## How much capacitance does a thin liner add to a wire?

**Question**

I am estimating the capacitance between Ru lines embedded in SiCOH. Each line carries a 1 nm layer of Al₂O₃, which takes the place of some of the SiCOH while the metal stays where it is. I tried keeping the field $\mathbf E_0$ of the bare lines at voltage $V$ and changing the permittivity in the layer from $\varepsilon$ to $\varepsilon_l$. The stored energy then gives

$$\delta C_{\rm guess}=(\varepsilon_l-\varepsilon)\int_{\rm layer}\frac{|\mathbf E_0|^2}{V^2}\,d\tau .$$

This grows without limit with $\varepsilon_l$, yet even a layer of metal would add a finite amount. What is the correct change to first order in the thickness $d$? Can it be derived in two independent ways, and what does each take for granted?

**Answer**

Your guess keeps the electric field in the layer unchanged. The quantity that is unchanged at leading order is the normal displacement, and the result is

$$\boxed{\;\delta C=d\,\varepsilon\left(1-\frac{\varepsilon}{\varepsilon_l}\right)J,\qquad J=\int_S\left(\frac{E_n}{V}\right)^2dS\;}\tag{1}$$

where $S$ is the coated metal surface and $E_n$ is the normal field on it before coating.

### Conventions

Units are SI and permittivities are absolute. Two perfect conductors, 1 and 2, are at potentials $V$ and $0$ and carry charges $Q=CV$ and $-Q$. Both dielectrics are linear, isotropic, uniform and free of charge. For long parallel lines, $C$, $Q$ and all integrals are per unit length. If the dielectric extends to infinity, the potential tends to a constant there and the field decays at least as fast as a dipole's, so surface terms at infinity vanish.

The surface $S$ is smooth and is the whole surface of one conductor or of both. The unit normal $\mathbf n$ points from the metal into the dielectric, $s$ is the distance along it, and the layer fills $0<s<d$. A subscript 0 marks the bare problem: $\mathbf E_0=-\nabla\varphi_0$, $E_n=\mathbf n\cdot\mathbf E_0$ at $s=0$, and

$$C_0V^2=\varepsilon\int|\mathbf E_0|^2\,d\tau ,$$

with $d\tau$ the volume element. Orders in $d$ refer to the limit $d\to0$ at fixed geometry and fixed $\varepsilon_l/\varepsilon$.

### Route 1: a shifted boundary condition and reciprocity

Hold $V$ fixed and suppose that outside the layer

$$\varphi=\varphi_0+\delta\varphi+O(d^2),$$

where $\delta\varphi$ is proportional to $d$, harmonic, and smooth up to $S$.

**The field in the layer.** The tangential field vanishes on the metal, so it is $O(d)$ throughout the layer. By $\nabla\cdot\mathbf D=0$, the normal displacement then changes by $O(d)$ between $s=0$ and $s=d$. It is continuous at $s=d$, where its outer value is $\varepsilon E_n+O(d)$. The normal field in the layer is therefore $(\varepsilon/\varepsilon_l)E_n+O(d)$.

**Matching the potential.** On a conductor at potential $V_k$, integrating this field across the layer gives

$$\varphi(d)=V_k-d\,\frac{\varepsilon}{\varepsilon_l}E_n+O(d^2).$$

The outer expansion at the same point gives

$$\varphi(d)=V_k-d\,E_n+\delta\varphi|_S+O(d^2).$$

The potential is continuous, so

$$\delta\varphi|_S=d\left(1-\frac{\varepsilon}{\varepsilon_l}\right)E_n ,\tag{2}$$

while $\delta\varphi=0$ on uncoated metal. The layer has been replaced by a boundary value on the original surface.

**The charge.** Gauss's law on a surface that encloses conductor 1 and its layer gives the change of its charge. Since $\delta\varphi$ is harmonic, that surface can be shrunk onto the metal:

$$\delta Q=-\varepsilon\oint_1\partial_n\delta\varphi\,dS .$$

Green's second identity for the two harmonic functions $\varphi_0$ and $\delta\varphi$ reads

$$\oint_{1+2}\left(\varphi_0\,\partial_n\delta\varphi-\delta\varphi\,\partial_n\varphi_0\right)dS=0 .$$

Because $\varphi_0$ is $V$ on conductor 1 and zero on conductor 2, the first term integrates to $-V\delta Q/\varepsilon$. In the second, $-\partial_n\varphi_0=E_n$. Inserting (2),

$$V\,\delta Q=\varepsilon\int_S\delta\varphi\,E_n\,dS=d\,\varepsilon\left(1-\frac{\varepsilon}{\varepsilon_l}\right)\int_SE_n^2\,dS .$$

With $\delta C=\delta Q/V$, this is (1).

### Route 2: two energy bounds that meet

Let $\tilde\varepsilon(\mathbf r)$ equal $\varepsilon_l$ in the layer and $\varepsilon$ elsewhere. For real, positive $\tilde\varepsilon$, two minimum principles hold.

- **Thomson's principle.** Any divergence-free field $\mathbf D$ that carries flux $Q$ from conductor 1 to conductor 2 satisfies $Q^2/C\le\int|\mathbf D|^2/\tilde\varepsilon\,d\tau$.
- **Dirichlet's principle.** Any continuous, piecewise smooth $\psi$ equal to $V$ on conductor 1 and $0$ on conductor 2 satisfies $CV^2\le\int\tilde\varepsilon\,|\nabla\psi|^2d\tau$.

In the layer, $d\tau=[1+O(d)]\,dS\,ds$ and $\mathbf E_0=E_n\mathbf n+O(d)$. Hence

$$K\equiv\int_{\rm layer}\frac{|\mathbf E_0|^2}{V^2}\,d\tau=dJ+O(d^2).$$

**Lower bound.** Take $\mathbf D=\varepsilon\mathbf E_0$, whose flux is $C_0V$. Thomson's principle gives

$$\frac{C_0^2V^2}{C}\le C_0V^2+\varepsilon^2\left(\frac1{\varepsilon_l}-\frac1\varepsilon\right)KV^2 .$$

The right side is the integral of a positive quantity, so the inequality can be inverted:

$$C\ge\frac{C_0^2}{C_0-\varepsilon(1-\varepsilon/\varepsilon_l)K}=C_0+d\,\varepsilon\left(1-\frac{\varepsilon}{\varepsilon_l}\right)J+O(d^2).\tag{3}$$

**Upper bound.** Choose a distance $L>d$, independent of $d$, within which the normals from $S$ meet neither one another nor other metal. Take $\psi=\varphi_0+u$ with

$$u=t\,d\,E_n\,g(s),\qquad g(s)=\begin{cases}s/d,&0\le s\le d,\\ (L-s)/(L-d),&d\le s\le L,\\ 0,&s\ge L.\end{cases}$$

Here $E_n$ is taken at the foot of the normal and $t$ is a free number. The function $u$ is continuous and vanishes on the metal, so $\psi$ is admissible. Its integral splits as

$$\int\tilde\varepsilon|\nabla\psi|^2d\tau=C_0V^2+2\varepsilon\int\nabla\varphi_0\cdot\nabla u\,d\tau+\varepsilon\int|\nabla u|^2d\tau+(\varepsilon_l-\varepsilon)\int_{\rm layer}|\nabla\psi|^2d\tau .$$

The three integrals on the right are evaluated in turn.

1. The cross term vanishes on integrating by parts, because $\varphi_0$ is harmonic and $u=0$ on the metal.
2. In the layer $\nabla u=tE_n\mathbf n+O(d)$, and outside it $\nabla u=O(d)$ over a bounded volume. Thus $\int|\nabla u|^2d\tau=t^2\,dJ\,V^2+O(d^2)$.
3. In the layer $\nabla\psi=-(1-t)E_n\mathbf n+O(d)$, so the last integral is $(1-t)^2\,dJ\,V^2+O(d^2)$.

Dirichlet's principle therefore gives

$$C\le C_0+dJ\,f(t)+O(d^2),\qquad f(t)=\varepsilon t^2+(\varepsilon_l-\varepsilon)(1-t)^2 .\tag{4}$$

Completing the square,

$$f(t)=\varepsilon\left(1-\frac{\varepsilon}{\varepsilon_l}\right)+\varepsilon_l\left(t-1+\frac{\varepsilon}{\varepsilon_l}\right)^2 .$$

At the minimum, $t=1-\varepsilon/\varepsilon_l$, the upper bound (4) agrees with the lower bound (3) through first order in $d$. This proves (1) with a remainder $O(d^2)$.

Your guess is the choice $t=0$. It is an upper bound on the change, and at first order in $d$ it equals (1) multiplied by $\varepsilon_l/\varepsilon$.

### What each route assumes

**Both routes** use electrostatics with the linear dielectrics specified above, a layer of uniform thickness, and metal that stays in place. Both expand about a smooth surface. The thickness $d$ and the length $d\,|1-\varepsilon/\varepsilon_l|$ in (2) are taken as small compared with the radii of curvature, the gap, and the distance over which $E_n$ varies. A sharp corner lies outside these premises.

**Route 1** makes an assumption about the unknown coated solution: it has an expansion in $d$, and its derivatives along the surface stay bounded as $d\to0$. The route then needs the interface conditions and Green's identity, and no step uses the sign of $\varepsilon_l$. It supplies the boundary value (2), which determines the first-order change of the field everywhere outside the layer.

**Route 2** needs real, positive permittivities, since otherwise the two principles do not give these inequalities. It asks for smoothness of the known bare field and assumes no expansion of the coated solution. Its upper bound imposes no condition on the normal displacement at the interface: the reduction of the field by $1-t=\varepsilon/\varepsilon_l$ comes out of the minimisation. Its lower bound needs a divergence-free trial field $\mathbf D$, and hence a continuous normal displacement, but imposes no condition on the potential or the tangential field. The two bounds together establish the order of the remainder, and the inequality in (3) holds at finite $d$.

### Saturation

The factor $1-\varepsilon/\varepsilon_l$ rises toward 1 as $\varepsilon_l$ grows, so the first-order gain saturates at $d\,\varepsilon J$. In that limit the layer sustains no potential drop, which is equivalent to moving the metal surface outward by $d$.

A ceiling also exists at finite $d$, provided the coated conductors do not touch. Let $C_m$ be the capacitance with the layer turned into metal, and use the potential of that problem in Dirichlet's principle. It is constant in the layer, so $\varepsilon_l$ drops out and

$$C\le C_m\quad\text{for every }\varepsilon_l>0.\tag{5}$$

### Numbers for a model of your lines

Model the Ru lines as two round wires of assumed radius $a=$ 8 nm, with centres an assumed distance $2b=$ 32 nm apart. Represent the SiCOH by a medium of assumed relative permittivity 2.7. Both wires carry a layer with $d=$ 1 nm. Assume that it is isotropic, and give it the relative permittivity 11.614, the compiled static value for corundum along its c axis (Stokey 2021). The figures below belong to this model.

The bare field is that of two opposite line charges at distances $\ell=\sqrt{b^2-a^2}$ on either side of the midpoint. With $r_\pm$ the distances from them and $\xi=\operatorname{arcosh}(b/a)$,

$$\varphi_0=\frac V2+\frac{V}{2\xi}\ln\frac{r_-}{r_+},\qquad |\mathbf E_0|=\frac{V\ell}{\xi\,r_+r_-},\qquad C_0=\frac{\pi\varepsilon}{\xi}.$$

On either wire $r_+r_-=2a(b-a\cos\theta)$, with $\theta$ measured from the direction toward the other wire. Summing over both wires,

$$J=2\int_0^{2\pi}\frac{\ell^2\,a\,d\theta}{4\xi^2a^2(b-a\cos\theta)^2}=\frac{\pi b}{\xi^2a\ell},\qquad \frac{\delta C}{C_0}=\left(1-\frac{\varepsilon}{\varepsilon_l}\right)\frac{d\,b}{\xi a\ell}.$$

This gives $C_0=$ 57.0 pF/m and $\delta C=$ 4.80 pF/m, a first-order gain of 8.41 %. That is 76.8 % of the saturation value of 11.0 %. Your guess, taken to first order in $d$, would give 36.2 %.

At the full thickness, (3) with $K$ integrated from this field gives a gain of at least 8.62 %, so the first-order figure is an underestimate for this model. The ceiling (5), found by replacing $a$ with $a+d$ in $C_0$, limits the gain to 11.8 % whatever the permittivity of the layer.

The relative gain $\delta C/C_0$ is plotted against $\varepsilon_l/\varepsilon$ on logarithmic axes, with $a=$ 8 nm, $2b=$ 32 nm and $d=$ 1 nm held fixed. The first-order result (1) stays close to the lower bound (3), and both level off below the ceiling (5). Your guess approaches (1) only when the two permittivities are nearly equal; at the ratio of this model, $\varepsilon_l/\varepsilon=$ 4.3, it is already well above the ceiling.

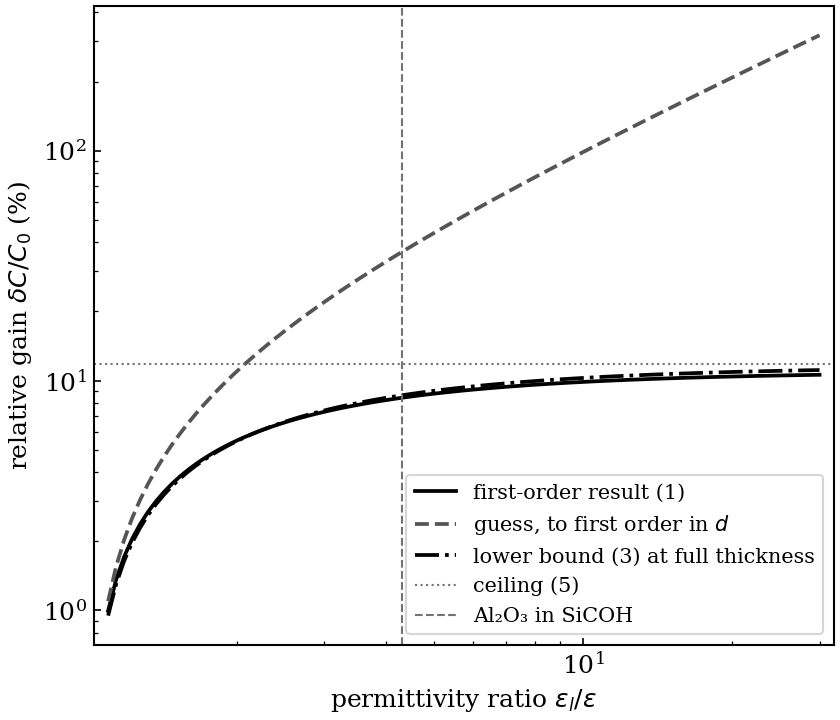

